## Balanced plate speeds in planetary double-side lapping

A wafer lapped on both faces slides against two plates that turn at different rates. The condition derived here makes the mean-square sliding speeds on the two faces equal.

### Premises and conventions

1. The two plates are flat and parallel and turn about a common axis along the unit vector $\hat{\mathbf z}$. The top plate has angular velocity $\omega_t$ and the bottom plate $\omega_b$, with $\omega_t\neq\omega_b$.
2. The centre of the carrier moves on a circle of radius $e>0$ about the plate axis with angular velocity $\Omega_c$. The carrier turns about its own centre with angular velocity $\omega_c$.
3. All four angular velocities are constant and measured in the laboratory frame. They are positive when counterclockwise as seen from above, for both plates alike. In particular, $\omega_c$ is the absolute spin of the carrier, not its spin relative to the orbiting arm.
4. The wafer moves rigidly with the carrier and does not turn in its pocket. A wafer point lies at a fixed distance $p$ from the carrier centre, with $0\le p<e$.
5. The wafer thickness does not affect the in-plane motion, so a point on the top face and the point below it have the same velocity.

### Sliding velocity

Let $\mathbf e(t)$ be the vector from the plate axis to the carrier centre, and $\mathbf p(t)$ the vector from the carrier centre to the wafer point. Their lengths are $e$ and $p$, and the position of the point is $\mathbf r=\mathbf e+\mathbf p$. A vector of fixed length that turns at rate $\omega$ in the plane has the time derivative $\omega\,\hat{\mathbf z}\times$ the vector. The velocity of the wafer point is therefore

$$
\dot{\mathbf r}=\Omega_c\,\hat{\mathbf z}\times\mathbf e+\omega_c\,\hat{\mathbf z}\times\mathbf p .
$$

A plate of angular velocity $\omega$ has, at the same position, the velocity $\omega\,\hat{\mathbf z}\times(\mathbf e+\mathbf p)$. Subtraction gives the sliding velocity of the wafer relative to that plate:

$$
\mathbf s(\omega)=\hat{\mathbf z}\times\left[(\Omega_c-\omega)\,\mathbf e+(\omega_c-\omega)\,\mathbf p\right]. \tag{1}
$$

The operation $\hat{\mathbf z}\times$ turns an in-plane vector by a right angle and keeps its length. With $\psi$ the angle from $\mathbf e$ to $\mathbf p$,

$$
|\mathbf s(\omega)|^2=(\Omega_c-\omega)^2e^2+(\omega_c-\omega)^2p^2+2(\Omega_c-\omega)(\omega_c-\omega)\,e\,p\cos\psi . \tag{2}
$$

### Time average

The angle changes as $\psi(t)=\psi_0+(\omega_c-\Omega_c)t$. Take first $\omega_c\neq\Omega_c$ and average over a whole number of periods $2\pi/|\omega_c-\Omega_c|$. The cosine then averages to zero, and the mean-square sliding speed is

$$
M(\omega)=(\Omega_c-\omega)^2e^2+(\omega_c-\omega)^2p^2 . \tag{3}
$$

It depends on the position of the point through $p$ alone. As a function of $\omega$ it is a parabola. Expanding it and completing the square gives

$$
M(\omega)=(e^2+p^2)(\omega-\omega_*)^2+\frac{e^2p^2(\Omega_c-\omega_c)^2}{e^2+p^2},
\qquad
\omega_*=\frac{\Omega_ce^2+\omega_cp^2}{e^2+p^2}. \tag{4}
$$

The vertex $\omega_*$ is the mean of the two carrier rates with weights $e^2$ and $p^2$.

### Balance condition

The second term of $M(\omega)$ in (4) is the same for both plates and cancels in the difference:

$$
M(\omega_t)-M(\omega_b)=(e^2+p^2)(\omega_t-\omega_b)(\omega_t+\omega_b-2\omega_*). \tag{5}
$$

The first factor is positive and the second is nonzero by premise 1. The difference therefore vanishes if and only if the third factor does:

$$
\boxed{\;\omega_t+\omega_b=\frac{2\left(\Omega_ce^2+\omega_cp^2\right)}{e^2+p^2}\;} \tag{6}
$$

The two plate rates then lie symmetrically about the vertex of the parabola, each at a distance $|\omega_t-\omega_b|/2$ from it. Inserting this distance in (4) gives the common mean-square speed

$$
M_{\rm bal}=\frac{(e^2+p^2)(\omega_t-\omega_b)^2}{4}+\frac{e^2p^2(\Omega_c-\omega_c)^2}{e^2+p^2}. \tag{7}
$$

Thus the sum of the plate rates sets the balance, and their difference sets the level of sliding at given carrier motion.

Condition (6) places the two plate rates symmetrically about the vertex of the parabola (4). The curve shows $M(\omega)$ for an assumed orbit radius $e$ = 300 mm, a distance $p$ = 78.4 mm and the carrier rates $\Omega_c$ = 0.2 rad/s and $\omega_c$ = 0.5 rad/s. The balanced plate rates $\omega_t$ = −0.562 rad/s and $\omega_b$ = 1.0 rad/s lie on either side of $\omega_*$ and meet the curve at the same height $M_{\rm bal}$.

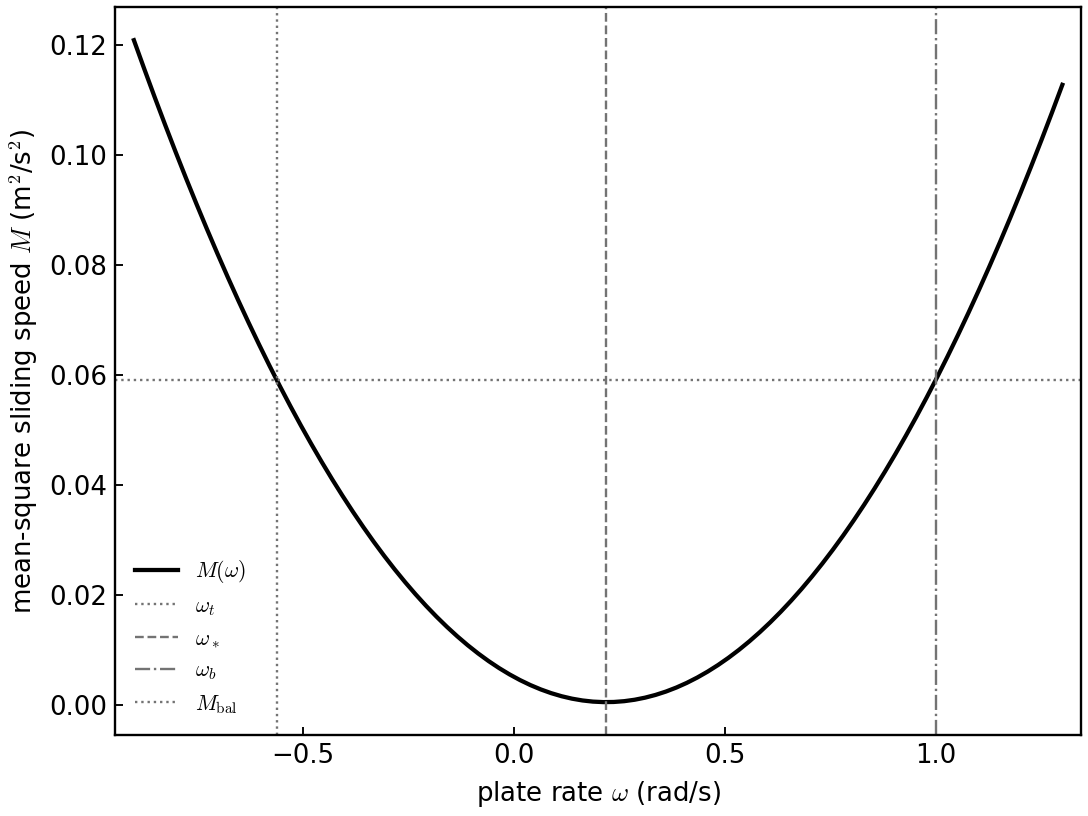

**Equal carrier rates.** If $\omega_c=\Omega_c$, the angle $\psi$ is constant and the cosine in (2) does not average out. Equation (1) then reduces to $\mathbf s(\omega)=(\Omega_c-\omega)\,\hat{\mathbf z}\times\mathbf r$, so that

$$
|\mathbf s(\omega)|^2=(\Omega_c-\omega)^2|\mathbf r|^2 .
$$

Since $p<e$, the length $|\mathbf r|\ge e-p$ is positive. For unequal plate rates, the two speeds agree if and only if $\Omega_c-\omega_t=-(\Omega_c-\omega_b)$, that is, $\omega_t+\omega_b=2\Omega_c$. This is what (6) gives for $\omega_c=\Omega_c$, so (6) holds in this case too.

### One setting for all distances

Write $\Sigma=\omega_t+\omega_b$. Condition (6), multiplied by $e^2+p^2$ and rearranged, reads

$$
(\Sigma-2\Omega_c)e^2+(\Sigma-2\omega_c)p^2=0 . \tag{8}
$$

Suppose one value of $\Sigma$ satisfies this at two different distances $p_1$ and $p_2$. Subtracting the two equations gives

$$
(\Sigma-2\omega_c)(p_1^2-p_2^2)=0 ,
$$

hence $\Sigma=2\omega_c$. Equation (8) then leaves $(\Sigma-2\Omega_c)e^2=0$, hence $\Sigma=2\Omega_c$, and so $\Omega_c=\omega_c$. Conversely, if $\Omega_c=\omega_c$, the choice $\Sigma=2\Omega_c$ satisfies (8) for every $p$. One setting therefore balances all distances if and only if the carrier's absolute spin equals its orbit rate. When the rates differ, a setting balances at most one distance.

### Balance of the wafer average

For $\Omega_c\neq\omega_c$ the two faces can still be balanced in the average over the wafer area. Let the wafer have radius $R$ and let its centre lie at distance $d$ from the carrier centre. A point with polar coordinates $(\rho,\beta)$ about the wafer centre, with $\beta$ measured from the outward direction, has

$$
p^2=d^2+\rho^2+2d\rho\cos\beta .
$$

The cosine term vanishes on integration over $\beta$, and the area average of $\rho^2$ is $R^2/2$. The mean of $p^2$ over the wafer is therefore

$$
q^2=d^2+\frac{R^2}{2}. \tag{9}
$$

Because (3) is linear in $p^2$, its wafer average is obtained by replacing $p^2$ with $q^2$. The same replacement in (6) gives the setting for equal wafer averages:

$$
\omega_t+\omega_b=\frac{2(\Omega_ce^2+\omega_cq^2)}{e^2+q^2}. \tag{10}
$$

To find the imbalance that remains at a distance $p$, insert (10) into (5). The terms $\Omega_ce^4$ and $\omega_cp^2q^2$ cancel, which leaves

$$
M(\omega_t)-M(\omega_b)=\frac{2e^2(\omega_t-\omega_b)(\Omega_c-\omega_c)(p^2-q^2)}{e^2+q^2}. \tag{11}
$$

The imbalance changes sign at $p=q$, and its area average is zero by the definition of $q^2$.

### Numerical illustration: a GaAs wafer at low speed

Consider a GaAs wafer of diameter 100 mm. The model machine has an assumed orbit radius $e$ = 300 mm and an assumed distance $d$ = 70 mm between the wafer and carrier centres. The set rates are $\Omega_c$ = 0.2 rad/s, $\omega_c$ = 0.5 rad/s and $\omega_b$ = 1.0 rad/s. The top-plate rate is to be chosen so that the wafer averages balance.

Equation (9) gives $q$ = 78.4 mm. From (10), the sum of the plate rates must be 0.438 rad/s, so that

$\omega_t$ = −0.562 rad/s.

The negative sign means that the top plate turns clockwise as seen from above, opposite to the bottom plate. The root-mean-square sliding speeds $\sqrt{M}$ follow from (3):

| Position on the wafer | $p$ (mm) | Top face (mm/s) | Bottom face (mm/s) |
|---|---:|---:|---:|
| Nearest the carrier centre | 20 | 229 | 240 |
| Balanced distance $q$ | 78.4 | 243 | 243 |
| Farthest from the carrier centre | 120 | 262 | 247 |

The middle row also gives the root-mean-square speeds over the whole wafer. The top face slides more slowly than the bottom face at the nearest point and faster at the farthest point, as the sign change in (11) requires. For this model machine, a top-plate rate of −0.562 rad/s thus balances the two faces in the wafer average.